## Problem 1: How the solution warms

**Lecturer:** A capacitor $C$, charged to $U$, discharges at $t=0$ through a cell of constant resistance $R$. The cell is the entire resistance of the circuit, and the circuit has no inductance. All the heat stays in the liquid, which has mass $m$ and specific heat capacity $c_p$, warms uniformly at constant pressure and keeps $c_p$ constant. Find the temperature rise $\Delta T(t)$.

**Student:** The voltage falls as $e^{-t/RC}$. Why wouldn't the temperature follow with the same time constant $RC$?

**Lecturer:** Because heat follows power, and power goes as the square of the voltage.

**Solution.** The charge balance $C\,dV/dt=-V/R$ gives $V=U e^{-t/RC}$. The power is $V^2/R$, so the heat released up to time $t$ is

$$Q(t)=\frac{U^2}{R}\int_0^t e^{-2u/RC}\,du=\frac{CU^2}{2}\left(1-e^{-2t/RC}\right).$$

Division by $mc_p$ gives

$$\Delta T(t)=\Delta T_\infty\left(1-e^{-t/\tau_h}\right),\qquad \Delta T_\infty=\frac{CU^2}{2mc_p},\qquad \tau_h=\frac{RC}{2}.$$

**Student:** So a smaller $R$ doesn't buy me a larger jump?

**Lecturer:** Not under these premises. $R$ has dropped out of $\Delta T_\infty$ and remains in $\tau_h$. A smaller $R$ gives the same jump sooner.

## Problem 2: What the chemistry is chasing

**Lecturer:** The liquid contains a reaction A ⇌ B, first order both ways, with rate constants $k_f$ and $k_b$. The total concentration $c_0=[\mathrm A]+[\mathrm B]$ is constant, and the reaction is at equilibrium before the discharge. Its own heat is left out of the energy balance. To first order in $\Delta T$, find the equation for $c=[\mathrm B]$.

**Student:** The rate constants change while the liquid warms. How can there be a single relaxation time?

**Lecturer:** Keep the temperature dependence at first, and then count orders.

**Solution.** At any instant,

$$\frac{dc}{dt}=k_f(c_0-c)-k_b c=-(k_f+k_b)\,(c-c_{eq}),\qquad c_{eq}=\frac{c_0k_f}{k_f+k_b},$$

with all coefficients taken at the current temperature. The system starts at equilibrium, and $c_{eq}$ moves by an amount of first order in $\Delta T$. The difference $c-c_{eq}$ is therefore also of first order. A change of $k_f+k_b$ multiplies that difference and enters at second order. To first order we may thus use the constant

$$\tau=\frac{1}{k_f+k_b}$$

at the initial temperature, together with $c_{eq}(t)=c_{eq}(0)+s\,\Delta T(t)$, where $s=dc_{eq}/dT$.

For $s\neq0$, scale the concentration change by its final value:

$$y=\frac{c-c_{eq}(0)}{s\,\Delta T_\infty},\qquad \tau\frac{dy}{dt}+y=1-e^{-t/\tau_h},\qquad y(0)=0.$$

**Student:** And when is $s$ zero?

**Lecturer:** Write $K=k_f/k_b$, so that $c_{eq}=c_0K/(1+K)$. For an ideal dilute solution at constant pressure, van 't Hoff's equation gives

$$s=\frac{c_0K}{(1+K)^2}\,\frac{\Delta H^\circ}{R_gT^2},$$

where $R_g$ is the gas constant. With both species present, $s$ vanishes when the standard reaction enthalpy $\Delta H^\circ$ does. Then there is no first-order signal to analyse.

## Problem 3: The response to finite heating

**Lecturer:** Solve that equation for $\tau\neq\tau_h$. Then treat equal times and an instantaneous jump.

**Student:** Couldn't I multiply the two rises, $1-e^{-t/\tau}$ and $1-e^{-t/\tau_h}$?

**Lecturer:** Put the product into the differential equation and it fails. The reaction responds to the whole history of the temperature, so we have to integrate.

**Solution.** Multiplication by $e^{t/\tau}/\tau$ gives

$$\frac{d}{dt}\left(y\,e^{t/\tau}\right)=\frac1\tau\left(e^{t/\tau}-e^{t/\tau-t/\tau_h}\right).$$

Integrate from 0 to $t$ with $y(0)=0$, and multiply by $e^{-t/\tau}$:

$$y=1-e^{-t/\tau}+\frac{\tau_h}{\tau-\tau_h}\left(e^{-t/\tau_h}-e^{-t/\tau}\right).$$

Collecting the two exponentials gives

$$\boxed{\,y(t)=1-\frac{\tau e^{-t/\tau}-\tau_h e^{-t/\tau_h}}{\tau-\tau_h}\,}$$

**Student:** It blows up at $\tau=\tau_h$.

**Lecturer:** The numerator vanishes there too. The fraction is a difference quotient of the function $g(\tau)=\tau e^{-t/\tau}$, so its limit is the derivative $g'(\tau)=(1+t/\tau)e^{-t/\tau}$. Hence

$$y=1-\left(1+\frac t\tau\right)e^{-t/\tau}\qquad(\tau_h=\tau).$$

For $\tau_h\to0$ at fixed $t>0$, the boxed result becomes $1-e^{-t/\tau}$, the response to an instantaneous jump.

**Student:** Can I see the finite heating at the very start of the trace?

**Lecturer:** Yes. The instantaneous jump starts with slope $1/\tau$. Here both $y$ and $dy/dt$ vanish at $t=0$, and the second derivative is $1/(\tau\tau_h)$. The trace starts as $t^2/(2\tau\tau_h)$.

## Problem 4: Reading a relaxation time from the trace

**Lecturer:** Let $\rho=1-y$ be the signal still to come. Find the local lifetime $\tau_{loc}=-\rho/(d\rho/dt)$, and the waiting time after which it exceeds $\tau$ by no more than a fraction $\varepsilon$. Take $\tau>\tau_h$ for the waiting time.

**Student:** Why not just wait until the heating is over?

**Lecturer:** The heating has an exponential tail, so "over" needs a tolerance. Let the tolerance on $\tau$ set it.

**Solution.** Differentiation of the boxed result gives

$$\frac{dy}{dt}=\frac{e^{-t/\tau}-e^{-t/\tau_h}}{\tau-\tau_h}.$$

Since $d\rho/dt=-dy/dt$,

$$\tau_{loc}=\frac{\tau e^{-t/\tau}-\tau_he^{-t/\tau_h}}{e^{-t/\tau}-e^{-t/\tau_h}}
=\tau+\frac{\tau-\tau_h}{e^{t/\tau_h-t/\tau}-1}.$$

For $\tau>\tau_h$ the last term is positive and falls with time. Setting it equal to $\varepsilon\tau$ gives the waiting time

$$t_w=\frac{\tau\tau_h}{\tau-\tau_h}\,\ln\left(1+\frac{1-\tau_h/\tau}{\varepsilon}\right).$$

**Student:** And if my reaction is faster than the heating? Surely a late reading still gives me something.

**Lecturer:** It gives you $\tau_h$. For $\tau<\tau_h$ the exponential in the denominator tends to zero, and $\tau_{loc}\to\tau-(\tau-\tau_h)=\tau_h$. Moreover, the boxed result is unchanged when $\tau$ and $\tau_h$ are exchanged. The normalised trace alone can't say which time belongs to the chemistry.

**Student:** Then the fast reaction is lost?

**Lecturer:** Not if you know $\tau_h$ from the circuit. Integrate the remaining signal from the start of the discharge:

$$\int_0^\infty\rho\,dt=\frac{\tau^2-\tau_h^2}{\tau-\tau_h}=\tau+\tau_h.$$

Subtract $\tau_h$ from this area and $\tau$ remains, whichever time is longer. The method needs the final level and the record from $t=0$.

## Problem 5: A discharge through a nitrate solution

**Lecturer:** Discharge 0.05 µF, charged to 30 kV, through 1 mL of 0.1 M KNO₃. The salt carries the current and takes no part in A ⇌ B. Find the temperature jump, the heating time and the response.

**Student:** That doesn't fix the resistance. I need the cell and the conductivity.

**Lecturer:** Right, so we make a model. Assume an electrode gap $d$ of 1 cm with uniform current between flat electrodes, a molar conductivity $\Lambda$ of 100 S cm² mol⁻¹, a density of 1 g cm⁻³ and a heat capacity $c_p$ of 4 J g⁻¹ K⁻¹. For the reaction, assume $\tau$ = 10 µs. The results belong to this model.

**Solution.** The stored energy is $CU^2/2$ = 22.5 J. The liquid has a mass of 1.00 g, so

$$\Delta T_\infty=\frac{CU^2}{2mc_p}$$

is 5.62 K. With volume $v$ and salt concentration $c_s$, the electrode area is $v/d$ and the conductivity is $\Lambda c_s$. The resistance is therefore

$$R=\frac{d^2}{\Lambda c_s v},$$

which comes to 100 Ω. The heating time $\tau_h=RC/2$ is 2.50 µs.

The boxed result now gives the response. The last column is the instantaneous jump, $1-e^{-t/\tau}$.

| $t$ / µs | $\Delta T/\Delta T_\infty$ | $y$, finite heating | $y$, instantaneous jump |
|---|---|---|---|
| 2.50 | 0.632 | 0.0842 | 0.221 |
| 10 | 0.982 | 0.516 | 0.632 |
| 30.0 | 1.00 | 0.934 | 0.950 |

**Student:** I'd read $\tau$ as the time when the remaining signal has dropped to $1/e$. What's wrong with that?

**Lecturer:** You'd get 12.8 µs instead of 10 µs. That reading counts the heating delay as chemistry. Use the local lifetime after the waiting time instead. For a tolerance of 1 %, $t_w$ is 14.4 µs.

**Student:** By then I've thrown away most of the signal.

**Lecturer:** Most of it has passed, but a fraction 0.314 of the amplitude is still to come, and its decay gives $\tau$ within the tolerance.

**Student:** Now make the reaction faster, say 1 µs.

**Lecturer:** Take that as a second assumed relaxation time, in the same cell. At $t=4\tau_h$ the local lifetime is 2.50 µs, close to the heating time and well above the chemical one. The area under $\rho$ is 3.50 µs. Subtracting $\tau_h$ returns 1 µs.

**Student:** So the circuit doesn't set a hard floor on $\tau$. It sets which reading I may use.

**Lecturer:** Within the model, yes. If $\tau>\tau_h$, the late decay gives the chemistry after $t_w$. If $\tau<\tau_h$, the late decay gives the circuit, but the area together with a known $\tau_h$ still gives the chemistry.

The local lifetime of the slow reaction settles at its own $\tau$, whereas that of the fast reaction settles at the heating time. Both are plotted against time for the same cell, with $\tau_h$ = 2.50 µs and relaxation times of 10 µs and 1 µs. The curve for the fast reaction stays well above its chemical time throughout.

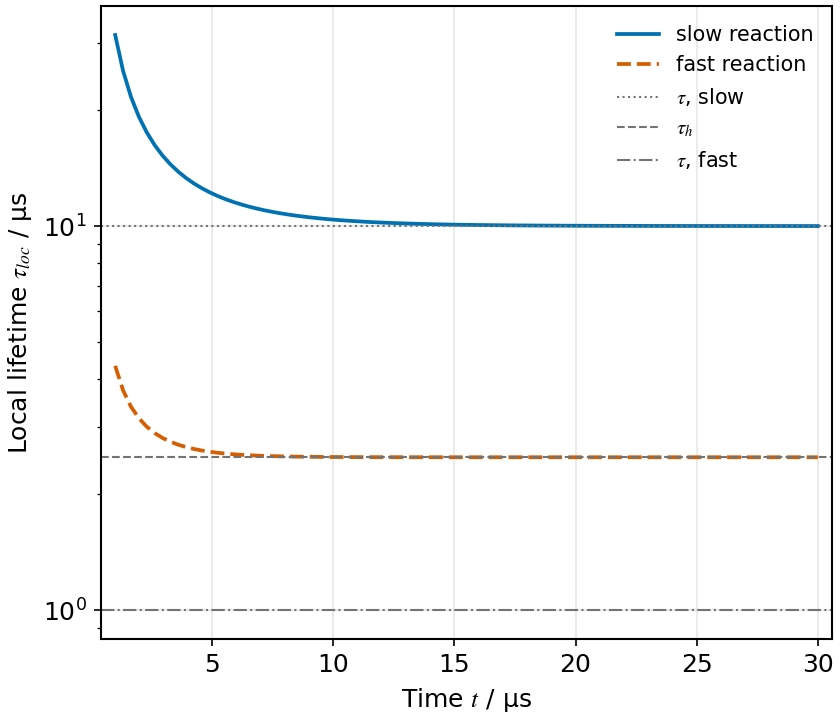

